\section*{Question}

Nickel is plated on gold with rectangular current pulses. The current density is $j_p$ during a fraction $g$ of each period and zero during the rest, and its mean $j_m$ equals that of a direct-current (dc) reference. Find how the three-dimensional nucleation rate depends on the duty cycle $g$, its limits and crossovers, and evaluate a model cell.

\textbf{Conventions and premises.} The overpotential $\eta>0$ is the cathodic magnitude, measured from the equilibrium potential of bulk nickel. Kinetics follow $j=j_0e^{\eta/b}$, with $b$ the Tafel slope per factor $e$ in current. The reverse current is omitted, which requires $ze\eta\gg k_BT$, where $z$ is the number of electrons per deposited atom. Capacitive charging, ohmic drop, concentration changes and loss of free sites are left out. Nucleation is stationary during the pulse and absent between pulses. Its pre-exponential factor $A$ is the same at all overpotentials.

\section*{Part (a): the gain [5 marks]}

Let $\sigma$ be the surface energy and $v$ the atomic volume of the deposit. For a spherical cap obeying Young's equation, the volume and the net interfacial energy both carry the same wetting factor $f$ relative to a full sphere of radius $r$:
\begin{equation}
\Delta G(r)=f\left(4\pi r^2\sigma-\frac{4\pi r^3}{3v}ze\eta\right).
\end{equation}
Setting the derivative to zero gives $r^*=2\sigma v/(ze\eta)$. Substitution gives the barrier and the stationary rate,
\begin{equation}
\Delta G^*=\frac{16\pi f\sigma^3v^2}{3(ze\eta)^2},\qquad
J=A\,e^{-K/\eta^2},\qquad
K=\frac{16\pi f\sigma^3v^2}{3z^2e^2k_BT}.
\end{equation}
Equal mean current requires $j_p=j_m/g$. With $L=\ln(1/g)$, the Tafel law gives
\begin{equation}
\eta_p=\eta_{dc}+bL.
\end{equation}
The instantaneous gain $E$ and the time-averaged gain $G$ are therefore
\begin{equation}
E=\exp\left[K\left(\frac1{\eta_{dc}^2}-\frac1{\eta_p^2}\right)\right],\qquad G=gE.
\label{eq:gain}
\end{equation}

\section*{Part (b): dimensional analysis [3 marks]}

The quantities $\eta_{dc}$, $b$ and $\sqrt K$ are voltages, so they form two independent ratios. Choose $x=b/\eta_{dc}$ and $\kappa=K/\eta_{dc}^2$, and write $y=xL$. Then
\begin{equation}
\ln E=\kappa\,S(y),\qquad S(y)=1-\frac1{(1+y)^2},\qquad \ln G=\kappa S-L.
\label{eq:scaled}
\end{equation}
In $E$, the slope $b$ and the duty enter through the product $bL$ alone. Since $K\propto\sigma^3$, $\ln E$ scales as $\sigma^3$ when the other quantities are fixed.

\section*{Part (c): small and large regimes [6 marks]}

\textbf{Duty and Tafel slope.} Expansion of $S$ gives
\begin{equation}
\ln E=\kappa(2y-3y^2+\dots)\quad(y\ll1),\qquad
\ln E=\kappa\left(1-\frac1{y^2}+\frac2{y^3}-\dots\right)\quad(y\gg1).
\label{eq:regimes}
\end{equation}
The first form covers $g\to1$ or small $b$, and its leading term is the power law $E=g^{-2\kappa x}$. The second covers $g\to0$ or large $b$, where $E$ saturates at $e^\kappa$. For $y>0$ the second derivative of $S$ is negative and the third is positive, so $2\kappa y$ is an upper bound on $\ln E$ and $\kappa(2y-3y^2)$ a lower bound. The regimes meet at $y=1$, that is, at
\begin{equation}
g_c=e^{-\eta_{dc}/b}=\frac{j_0}{j_m}.
\end{equation}

\textbf{Reference overpotential.} At fixed $K$, $b$ and $g$,
\begin{equation}
\ln E\simeq\frac{2KbL}{\eta_{dc}^3}-\frac{3K(bL)^2}{\eta_{dc}^4}\quad(\eta_{dc}\gg bL),\qquad
\ln E\simeq\frac{K}{\eta_{dc}^2}-\frac{K}{(bL)^2}\quad(\eta_{dc}\ll bL).
\end{equation}
The crossover is $\eta_{dc}=bL$. The second form also needs $ze\eta_{dc}\gg k_BT$, by the Tafel premise.

\textbf{Barrier parameter.} For $\kappa S\ll1$, $G=g(1+\kappa S+\dots)$. The averaged rate is below the dc rate if $\kappa S<L$, by equation (\ref{eq:scaled}). For $\kappa S\gg L$, $\ln G$ approaches $\kappa S$, with correction $-L$. The two contributions cancel, giving $G=1$, at
\begin{equation}
K_1=\frac{L\,\eta_{dc}^2}{S(y)}.
\end{equation}

\section*{Part (d): optimum duty and size of the nucleus [6 marks]}

The critical nucleus contains
\begin{equation}
N^*(\eta)=\frac{4\pi f r^{*3}}{3v}=\frac{2\Delta G^*}{ze\eta}=\frac{2k_BTK}{ze\eta^3}
\end{equation}
atoms. Differentiating equation (\ref{eq:scaled}) at fixed $\eta_{dc}$ gives
\begin{equation}
\frac{d\ln G}{dL}=\frac{2Kb}{\eta_p^3}-1=\nu N^*(\eta_p)-1,\qquad \nu=\frac{zeb}{k_BT}.
\label{eq:slope}
\end{equation}
This slope decreases with $L$, so its zero is a maximum of $G$. It lies at $\eta_p=(2Kb)^{1/3}$, where $N^*=1/\nu$. If $\nu>1$, the formal optimum has a critical nucleus smaller than one atom.

Add the minimum requirement $N^*\ge1$ for a droplet description. It limits the peak overpotential and the duty to
\begin{equation}
\eta_p\le\eta_1=\left(\frac{2k_BTK}{ze}\right)^{1/3},\qquad g\ge g_1=e^{-(\eta_1-\eta_{dc})/b}.
\end{equation}
For $\nu>1$, $G$ then rises throughout the admitted range as the duty is reduced. Integrating equation (\ref{eq:slope}) with $N^*\ge1$ gives the bound
\begin{equation}
G\ge g^{-(\nu-1)},
\end{equation}
which does not contain $K$ or $\eta_{dc}$.

\section*{Part (e): numbers for the model cell [5 marks]}

The given conditions are a duty of 5 percent, a temperature of 298 K and $z=2$ for Ni$^{2+}$. The model parameters are assumed: $\eta_{dc}$ = 200 mV, $b$ = 30 mV and $K$ = 1 V$^2$. The results below belong to this model.

The peak current density is 20 times the mean. The peak overpotential is 290 mV, and the scaled variables are $\kappa$ = 25 and $y$ = 0.449.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Instantaneous gain $E$ & 4.88 × 10⁵ \\
Time-averaged gain $G$ & 2.44 × 10⁴ \\
Lower bound $g^{-(\nu-1)}$ & 54.8 \\
$N^*$ at $\eta_{dc}$ & 3.21 \\
$N^*$ at $\eta_p$ & 1.05 \\
Duty $g_1$, where $N^*=1$ & 4.21 percent \\
Regime crossover $g_c$ & 0.127 percent \\
Formal optimum duty & 0.169 percent \\
Break-even parameter $K_1$ & 0.229 V$^2$ \\
\hline
\end{tabular}
\end{center}

The chosen duty exceeds $g_1$, so it meets the condition $N^*\ge1$. Both $g_c$ and the formal optimum lie below $g_1$ and are excluded by that condition. Here $\nu$ = 2.34, so reducing the duty from direct current to $g_1$ raises the averaged rate continuously.

Setting the slope in equation (\ref{eq:slope}) to zero gives the formal optimum, and requiring $N^*\ge1$ gives the limit $g_1$; both are marked on the plot of $E$ and $G$ against duty, with $\eta_{dc}$ = 200 mV, $b$ = 30 mV, $K$ = 1 V$^2$ and $T$ = 298 K held fixed. As the duty is reduced, $G$ is still rising at $g_1$ and reaches its maximum only in the excluded range to the left, while $E$ continues to rise beyond it.

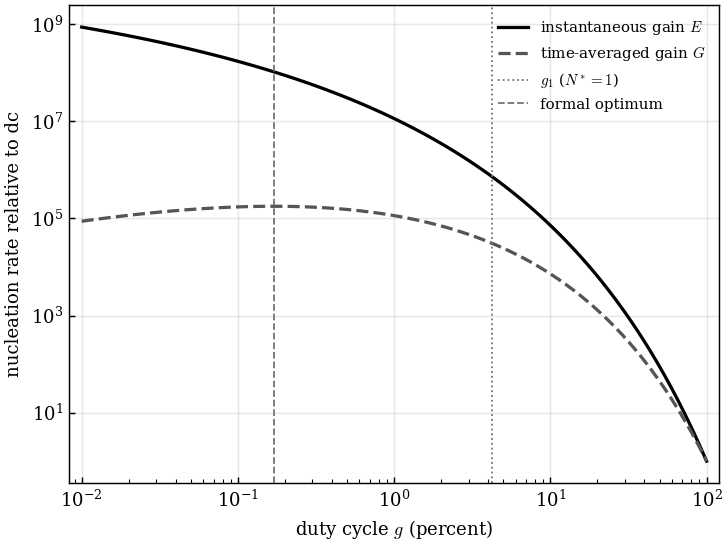

The exact exponent is $\ln E$ = 13.1. The one-term and two-term small-$y$ forms give 22.5 and 7.32, which bracket it; the full expression (\ref{eq:gain}) is therefore used for the gain.

Raising $\sigma$ by 1 percent, with $f$, $v$, $T$, $\eta_{dc}$, $b$ and $g$ fixed, multiplies both gains by 1.49. This follows from $\ln E\propto\sigma^3$.

\textbf{Answer.} At equal mean current, the model cell nucleates 2.44 × 10⁴ times as fast on time average as under direct current.